## Can one migration barrier give two apparent activation energies for blistering?

I am modelling layer splitting in hydrogen-implanted GaN, annealed between 400 °C and 700 °C. Hydrogen migrates with a single barrier $E_m$ to microcavities, where it collects until the surface blisters. On its way it can be held by one kind of trap with binding energy $E_b$. When I plot the logarithm of the blistering time against $1/T$, a fit to the cold end and a fit to the hot end give different activation energies. Can this follow from trapping alone? If so, what do the two energies mean, and where is the bend?

---

## Answer

Yes. Trapping multiplies the blistering time by $1+K$, where $K$ is the ratio of trapped to mobile hydrogen. The apparent activation energy is then

$$E_{\rm app}=E_m+E_b\,\frac{K}{1+K},\qquad K=\frac{N_t}{N_s}\,e^{E_b/k_BT}.$$

It has a low-temperature limit $E_m+E_b$ and, for $N_t\ll N_s$, a high-temperature limit close to $E_m$. The midpoint is at $k_BT^*=E_b/\ln(N_s/N_t)$. A fit over a finite temperature range gives an energy between these limits.

### Premises

1. Mobile hydrogen occupies ordinary sites of density $N_s$ and diffuses with $D=D_0e^{-E_m/k_BT}$. Traps have density $N_t<N_s$, and trapped hydrogen does not move.
2. Each site or trap holds at most one hydrogen atom. A trapped atom has an energy lower by $E_b>0$. Other interactions, and differences in internal partition function, are left out.
3. Exchange between sites and traps is fast compared with diffusion over the transport distance, so the two populations are in local equilibrium.
4. The hydrogen outside the cavities starts with a uniform total concentration $n_0\ll N_t$. Thus the traps are far from full.
5. Cavities form a perfect sink at $x=0$, and no hydrogen crosses $x=L$. Blistering occurs when a fixed fraction $f$ of the initial hydrogen outside the cavities has reached the sink, with $0<f<1$.
6. Each anneal is isothermal. The quantities $D_0,E_m,E_b,N_s,N_t,L$ and $f$ are the same at all annealing temperatures, and the trap density is uniform.

### Step 1: the trapped-to-mobile ratio

Let $\theta_s$ and $\theta_t$ be the occupied fractions of sites and traps. For a position with energy $\varepsilon$ that holds zero or one atom, the grand-canonical weights are $1$ and $e^{(\mu-\varepsilon)/k_BT}$. Hence $\theta/(1-\theta)=e^{(\mu-\varepsilon)/k_BT}$. Local equilibrium gives both populations the same $\mu$, so

$$\frac{\theta_t}{1-\theta_t}=e^{E_b/k_BT}\,\frac{\theta_s}{1-\theta_s}.$$

With concentrations $c=N_s\theta_s$ and $c_t=N_t\theta_t$, differentiation gives

$$\frac{dc_t}{dc}=K\left(\frac{1-\theta_t}{1-\theta_s}\right)^2 .$$

At low occupancy the bracket tends to 1, and therefore $c_t=Kc$.

The error in this replacement can be bounded. Diffusion towards the sink cannot raise $c$ above its initial maximum, by the maximum principle. Since $c_t$ increases with $c$, it stays below $n_0$, and $\theta_t\le n_0/N_t$. Also $\theta_t\ge\theta_s$, because $E_b>0$. The squared bracket therefore lies between $(1-n_0/N_t)^2$ and 1.

### Step 2: the effective diffusivity

Mobile atoms carry the flux, while both populations count in the balance:

$$\frac{\partial(c+c_t)}{\partial t}=D\,\frac{\partial^2c}{\partial x^2}.$$

During an isothermal anneal $K$ is constant. Inserting $c_t=Kc$ gives

$$\frac{\partial c}{\partial t}=\frac{D}{1+K}\,\frac{\partial^2c}{\partial x^2}.$$

### Step 3: the blistering time

Let $c_0=n_0/(1+K)$ be the initial mobile concentration. Define

$$u=\frac{c}{c_0},\qquad \xi=\frac{x}{L},\qquad s=\frac{Dt}{(1+K)L^2}.$$

The problem becomes $\partial_su=\partial_\xi^2u$, with $u=1$ at $s=0$, $u=0$ at $\xi=0$ and $\partial_\xi u=0$ at $\xi=1$. No material parameter remains.

The modes that satisfy the boundary conditions are $\sin\lambda_n\xi$ with $\lambda_n=(n+\tfrac12)\pi$ and $n=0,1,2,\ldots$ Projecting the initial value onto a mode gives the amplitude

$$2\int_0^1\sin\lambda_n\xi\,d\xi=\frac{2}{\lambda_n}.$$

The mean of each mode over the layer is $1/\lambda_n$. Since trapped and mobile hydrogen keep the ratio $K$, the fraction of all the hydrogen that has reached the sink is

$$F(s)=1-\int_0^1u\,d\xi=1-\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}\,e^{-(2n+1)^2\pi^2s/4}.$$

The coefficients add up to 1, so $F(0)=0$. Every exponential decreases with $s$, so $F$ rises steadily towards 1. The condition $F(s)=f$ therefore has one solution, $s=\tau_f$, which does not depend on temperature. Returning to ordinary time,

$$t_b=\tau_f\,\frac{L^2(1+K)}{D}.$$

### Step 4: the apparent activation energy

Write $\beta=1/k_BT$ and define $E_{\rm app}=d\ln t_b/d\beta$. This is the slope of the Arrhenius plot when $\ln t_b$ is plotted against $\beta$. From Step 3,

$$\ln t_b=\ln\frac{\tau_fL^2}{D_0}+\beta E_m+\ln(1+K).$$

The first term is constant, and $dK/d\beta=E_bK$. Thus

$$\boxed{E_{\rm app}=E_m+E_b\,\frac{K}{1+K}}$$

A second derivative gives

$$\frac{dE_{\rm app}}{d\beta}=\frac{E_b^2K}{(1+K)^2}>0,$$

so the apparent energy falls steadily as temperature rises.

- As $T\to0$, $K\to\infty$ and $E_{\rm app}\to E_m+E_b$. Nearly all the hydrogen is trapped, and transport pays for both release and migration.
- As $T\to\infty$, $K\to N_t/N_s$ and $E_{\rm app}\to E_m+E_bN_t/(N_s+N_t)$. For $N_t\ll N_s$ this tends to $E_m$.

### Step 5: position and width of the bend

The midpoint $E_{\rm app}=E_m+E_b/2$ requires $K=1$, which gives

$$k_BT^*=\frac{E_b}{\ln(N_s/N_t)}.$$

The trapping contribution $E_bK/(1+K)$ equals nine tenths of $E_b$ at $K=9$ and one tenth at $K=1/9$. The corresponding temperatures are

$$k_BT_{9/10}=\frac{E_b}{\ln(N_s/N_t)+\ln9},\qquad k_BT_{1/10}=\frac{E_b}{\ln(N_s/N_t)-\ln9},$$

where the second requires $N_s/N_t>9$. The bend thus has a finite width, and $T^*$ marks its middle.

### Step 6: what a fit over a finite interval gives

For two temperatures $T_a<T_b$, the fitted slope is

$$E_{ab}=\frac{\ln[t_b(T_a)/t_b(T_b)]}{\beta_a-\beta_b}
=\frac{1}{\beta_a-\beta_b}\int_{\beta_b}^{\beta_a}E_{\rm app}\,d\beta .$$

It is the mean of $E_{\rm app}$ over the interval, so it lies between $E_m$ and $E_m+E_b$. Two consequences follow within this model: the hot fit is an upper bound on $E_m$, and the difference between the cold and hot fits is a lower bound on $E_b$.

### Numerical illustration

Take a model hydrogen-implanted GaN layer. All its parameters are assumed:

- $E_m=$ 1.2 eV, $E_b=$ 0.5 eV and $D_0=$ 10⁻⁵ cm²/s
- $N_s=$ 4 × 10²² cm⁻³, $N_t=$ 4 × 10¹⁹ cm⁻³ and $n_0=$ 4 × 10¹⁷ cm⁻³
- $L=$ 100 nm and $f=$ 0.5

Here $n_0$ counts the hydrogen outside the cavities at the start of the anneal. The squared bracket in Step 1 stays between 0.980 and 1. Solving $F(\tau_f)=f$ gives $\tau_f=$ 0.197. The formulas then yield:

| Temperature (°C) | $K$ | $t_b$ (s) | $E_{\rm app}$ (eV) |
|---:|---:|---:|---:|
| 400 | 5.54 | 1.24 × 10⁴ | 1.62 |
| 450 | 3.05 | 1840 | 1.58 |
| 650 | 0.537 | 10.8 | 1.37 |
| 700 | 0.389 | 4.48 | 1.34 |

The midpoint is at $T^*=$ 840 K, or 567 °C, inside the annealing range. The nine-tenths and one-tenth points are at 364 °C and 959 °C, so the whole annealing range lies within the bend.

The apparent activation energy $E_{\rm app}$ is plotted against annealing temperature, with $E_m=$ 1.2 eV, $E_b=$ 0.5 eV, $N_s=$ 4 × 10²² cm⁻³ and $N_t=$ 4 × 10¹⁹ cm⁻³ held fixed. It falls smoothly from $E_m+E_b$ towards $E_m$. The four anneals of the table lie on the sloping part, two on each side of $T^*$, and none reaches either limit.

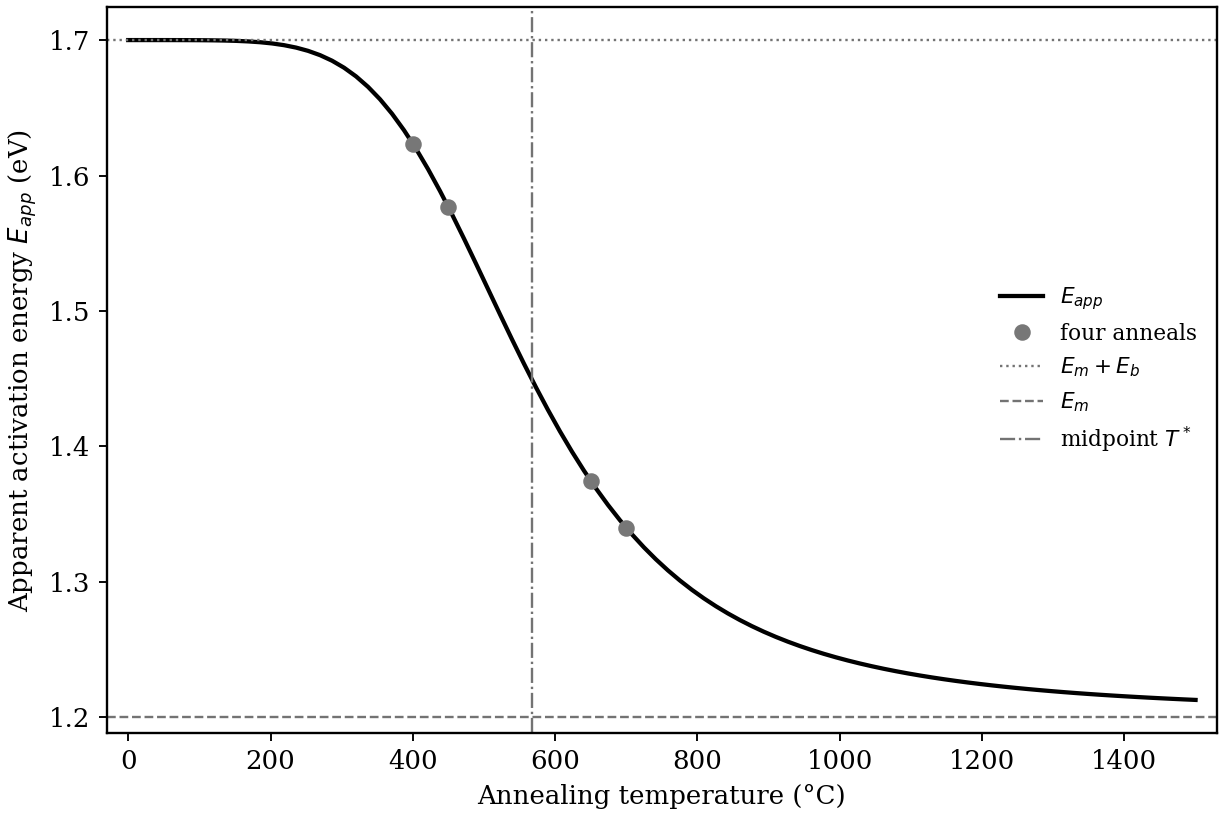

A fit to the two colder anneals gives 1.60 eV, and a fit to the two hotter ones gives 1.36 eV. Their difference is 0.245 eV, below the assumed binding energy of 0.5 eV, as Step 6 requires. In this model, one migration barrier and one trap energy produce both fitted energies.